# Copper removal from acidic peroxide: inferring the exchange law and the acid limit

A cation-exchange resin takes copper out of a hydrogen peroxide solution and gives protons back. Acid in the solution drives this exchange backwards. The task is to infer from equilibrium data how many protons replace one copper ion and how strongly the resin prefers copper, and then to find the highest acid concentration that still meets a copper specification.

## The data

The following values are made up for the exercise and rounded as data are. Four portions of one resin, all with the same copper loading, are each brought to equilibrium with weakly acidic peroxide. Temperature and peroxide content are the same in all four. The free hydrogen-ion concentration $h=[\mathrm{H^+}]$ doubles from one sample to the next.

| Sample | $h$ (mmol/L) | Residual copper $c$ (pmol/L) |
|---|---:|---:|
| 1 | 0.1 | 12.9 |
| 2 | 0.2 | 48.9 |
| 3 | 0.4 | 208 |
| 4 | 0.8 | 797 |

The resin has $Q=$ 1.80 mol of singly charged exchange sites per litre of resin. Its copper loading is $q_M=$ 0.010 mol per litre of resin.

The relative standard errors are:

- $u_c=$ 4 % for each copper reading, independent from sample to sample
- $u_h=$ 3 % for the acid scale, a single factor common to all four values of $h$
- $u_Q=$ 2 % for the site capacity
- $u_M=$ 3 % for the copper loading, common to all four samples

The four sources are independent of one another. The ratios between the acid concentrations are taken as free of error.

## The exchange law

Let the copper ion carry the charge $z$, still unknown. The exchange is

$$
\mathrm{M}^{z+}_{\text{solution}}+z\,\mathrm{H}^+_{\text{resin}}
\rightleftharpoons
\mathrm{M}^{z+}_{\text{resin}}+z\,\mathrm{H}^+_{\text{solution}} .
$$

The model rests on three premises:

1. Both phases are ideal, so each chemical potential is a constant plus $RT\ln(\text{concentration})$.
2. Dissolved copper is present as one kind of free ion.
3. Each resin site is neutralised either by a proton or by its share of a copper ion.

At equilibrium the chemical potentials on the two sides of the reaction add up to the same value. Equal charge crosses in both directions, so an electric potential difference between resin and solution drops out. What remains is the mass-action law

$$
K_{\rm ex}=\frac{q_M\,h^z}{c\,q_H^z},\qquad q_H=Q-zq_M ,
$$

where $q_H$ is the concentration of protons in the resin. All concentrations are in mol/L, those in the resin per litre of resin. Numerator and denominator then have the same dimension, and $K_{\rm ex}$ is a pure number. A large $K_{\rm ex}$ means a strong preference for copper. Solving for the residual gives

$$
c=\frac{q_M}{K_{\rm ex}}\left(\frac{h}{q_H}\right)^z .
$$

At fixed loading, $q_M$ and $q_H$ are both fixed. Tenfold stronger acid therefore raises the residual by the factor $10^z$.

## Step 1: the charge from the slope

The logarithm of the exchange law is a straight line in $\ln h$:

$$
\ln c=\ln\frac{q_M}{K_{\rm ex}}+z\ln\frac{h}{q_H}.
$$

The slope needs neither the capacity nor the loading. A common factor on the acid scale shifts the line sideways and leaves the slope unchanged.

Let $\nu$ be the fitted slope, not yet restricted to an integer. To first order, equal relative errors in $c$ are equal absolute errors in $\ln c$, so an unweighted least-squares fit applies. With the geometric mean $h_g=(h_1h_2h_3h_4)^{1/4}$, the centred abscissas $x_i=\ln(h_i/h_g)$ are

$$
x_i=\left(-\tfrac32,\,-\tfrac12,\,\tfrac12,\,\tfrac32\right)\ln2,
\qquad \sum_i x_i^2=5(\ln2)^2 .
$$

The least-squares slope $\nu=\sum_i x_i\ln c_i/\sum_i x_i^2$ becomes

$$
\nu=\frac{3\ln(c_4/c_1)+\ln(c_3/c_2)}{10\ln2},
\qquad
\sigma_\nu=\frac{u_c}{\sqrt{\sum_i x_i^2}}=\frac{u_c}{\sqrt5\,\ln2}.
$$

The data give $\nu=$ 1.994 with a standard error of 0.026. An ionic charge is an integer. The fit lies 0.25 standard errors from 2, but 39 from 1 and 39 from 3. The inferred charge is $z=2$: each copper ion taken up releases two protons. In this model, tenfold stronger acid at fixed loading raises residual copper a hundredfold.

## Step 2: the exchange constant from the level

With $z=2$ the site balance gives $q_H=$ 1.78 mol/L. The slope is now fixed, and least squares sets the level of the line by the mean of $\ln c_i$. With the geometric mean $c_g=(c_1c_2c_3c_4)^{1/4}$,

$$
K_{\rm ex}=\frac{q_M}{c_g}\left(\frac{h_g}{q_H}\right)^z .
$$

Here $h_g=$ 0.283 mmol/L and $c_g=$ 101 pmol/L, so $K_{\rm ex}=$ 2.50.

The fitted line can be compared with each reading. The last column is $\ln(c_i/c_{i,\rm fit})$, in percent.

| Sample | Fitted $c$ (pmol/L) | Log residual (%) |
|---|---:|---:|
| 1 | 12.6 | 2.0 |
| 2 | 50.6 | -3.3 |
| 3 | 202 | 2.8 |
| 4 | 809 | -1.5 |

The squared residuals, divided by $u_c^2$ and summed, give 1.6. Four independent errors with one fitted mean have an expected sum of $4-1=3$. The scatter is below this expectation, so it gives no reason to enlarge the stated reading error.

## Step 3: how errors reach the exchange constant

Let each input change by a small relative amount $\delta\ln(\cdot)$. The proton loading depends on both $Q$ and $q_M$:

$$
\delta\ln q_H=\frac{Q}{q_H}\,\delta\ln Q-\frac{zq_M}{q_H}\,\delta\ln q_M .
$$

Inserting this into the logarithm of $K_{\rm ex}$ gives

$$
\delta\ln K_{\rm ex}=
\left(1+\frac{z^2q_M}{q_H}\right)\delta\ln q_M
-\frac{zQ}{q_H}\,\delta\ln Q
+z\,\delta\ln h_g
-\frac14\sum_{i=1}^4\delta\ln c_i .
$$

The four copper errors are independent, so their mean has the standard error $u_c/\sqrt4=u_c/2$. The acid error is common to all samples, and averaging doesn't reduce it. The variances of independent sources add:

$$
\sigma_{\ln K}^2=
\left(1+\frac{z^2q_M}{q_H}\right)^2u_M^2
+\left(\frac{zQ}{q_H}\right)^2u_Q^2
+z^2u_h^2+\frac{u_c^2}{4}.
$$

| Source | Contribution to $\sigma_{\ln K}$ (%) |
|---|---:|
| Copper loading | 3.1 |
| Site capacity | 4.0 |
| Acid scale | 6.0 |
| Copper readings | 2.0 |
| Combined, root sum of squares | 8.1 |

The result is $K_{\rm ex}=$ 2.50 ± 0.20. The acid scale is the largest source.

### Why the integer matters

Suppose the fitted $\nu$ were kept in place of the integer. Then $K_{\rm ex}$ would also inherit the slope error, through the derivative

$$
\frac{\partial\ln K_{\rm ex}}{\partial\nu}
=-\left(\ln\frac{q_H}{h_g}-\frac{\nu q_M}{q_H}\right)\equiv-\Lambda .
$$

At $\nu=2$ the lever is $\Lambda=$ 8.74. It is long because the data are centred at $h_g$, while $K_{\rm ex}$ is defined by the level of the line at $h=q_H$. Since $\sum_i x_i=0$, the errors of slope and mean are uncorrelated, and the copper readings contribute

$$
\sqrt{\frac{u_c^2}{4}+\Lambda^2\sigma_\nu^2}
$$

to the error of $\ln K_{\rm ex}$. This is 23 %, against 2.0 % with the integer charge. Using the integer removes the extrapolation error.

## Step 4: the acid limit

Let the specification be $c_s=$ 20 pmol/L of copper. With a copper atomic mass of 63.546 amu this equals 1.27 ng/L. Residual copper rises with $h$, so the condition $c\le c_s$ sets an upper limit:

$$
h\le h_{\max}=q_H\left(\frac{K_{\rm ex}c_s}{q_M}\right)^{1/z}.
$$

At the loading of the experiment, inserting the inferred $K_{\rm ex}$ cancels both resin quantities:

$$
h_{\max}=h_g\left(\frac{c_s}{c_g}\right)^{1/z}.
$$

The limit is $h_{\max}=$ 0.126 mmol/L, or pH 3.90 with pH taken as $-\log_{10}$ of $h$ in mol/L. It lies between the acid concentrations of samples 1 and 2.

The acid concentration $h$ is varied in the plot of residual copper, with the loading fixed at $q_M=$ 0.010 mol and the site capacity at $Q=$ 1.80 mol per litre of resin. The four readings lie close to the fitted line with $z=2$, which crosses the specification of 20 pmol/L at $h_{\max}$. Only sample 1 lies below the specification.

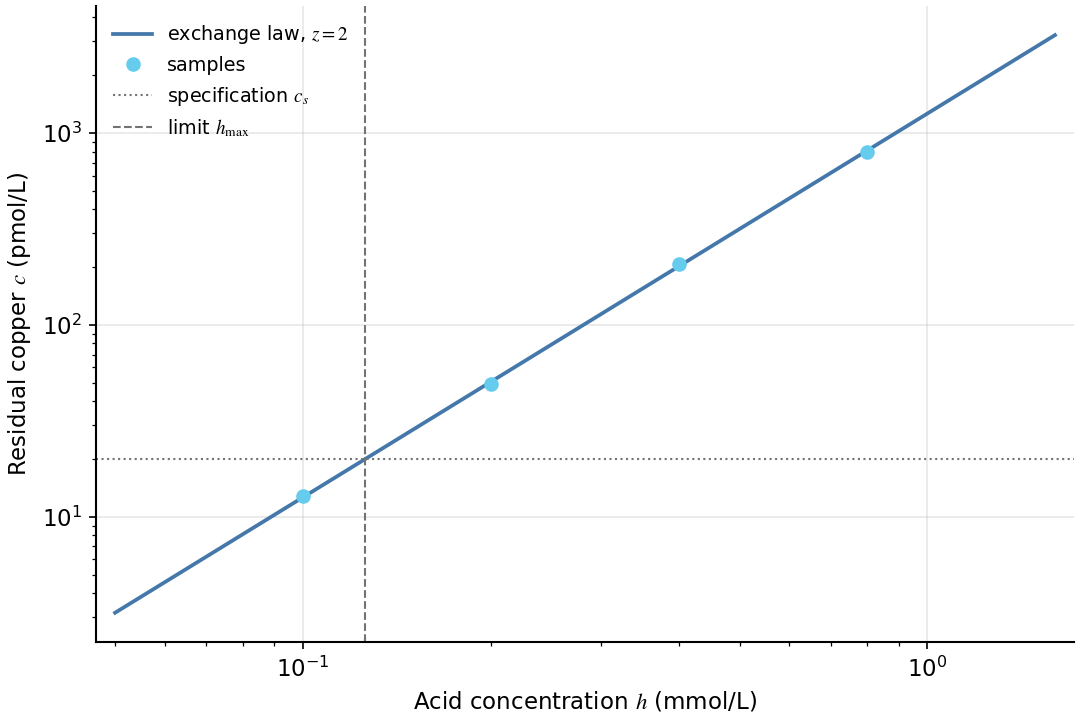

Errors in capacity and loading have dropped out. For an exactly specified $c_s$,

$$
\delta\ln h_{\max}=\delta\ln h_g-\frac{1}{4z}\sum_{i=1}^4\delta\ln c_i,
\qquad
\sigma_{\ln h_{\max}}=\sqrt{u_h^2+\frac{u_c^2}{4z^2}} .
$$

This gives 3.2 %. It would be wrong to combine the errors of $K_{\rm ex}$, $q_H$ and $q_M$ here as if they were independent, because the inferred $K_{\rm ex}$ contains the same errors in $q_H$ and $q_M$.

If the process acid is read on the same scale as the samples, with the same scale factor, the acid-scale error cancels too. The limit expressed as a reading on that scale then has the error $u_c/(2z)=$ 1.0 %.

## Two problems

**1. A cleaner resin.** The copper loading is reduced to one quarter, with the same resin and specification. What is the new acid limit?

*Solution.* The new proton loading is $q_H'=Q-zq_M/4$. With $z=2$, the factor $(q_M/q_M')^{1/2}$ equals 2, so

$$
h_{\max}'=2\,\frac{q_H'}{q_H}\,h_{\max}.
$$

The new limit is 0.254 mmol/L. The fourfold cleaner resin tolerates about twice the acid.

**2. A pH offset.** All pH readings were too high by 0.05. How do the inferred quantities change when this is corrected?

*Solution.* Every true $h$ is larger than its reading by the factor $10^{\Delta}$, where $\Delta$ is the offset. This factor is 1.12. The slope, and with it the charge, stays the same. The acid limit rises by $10^{\Delta}$. The exchange constant rises by $10^{z\Delta}$, which is 1.26.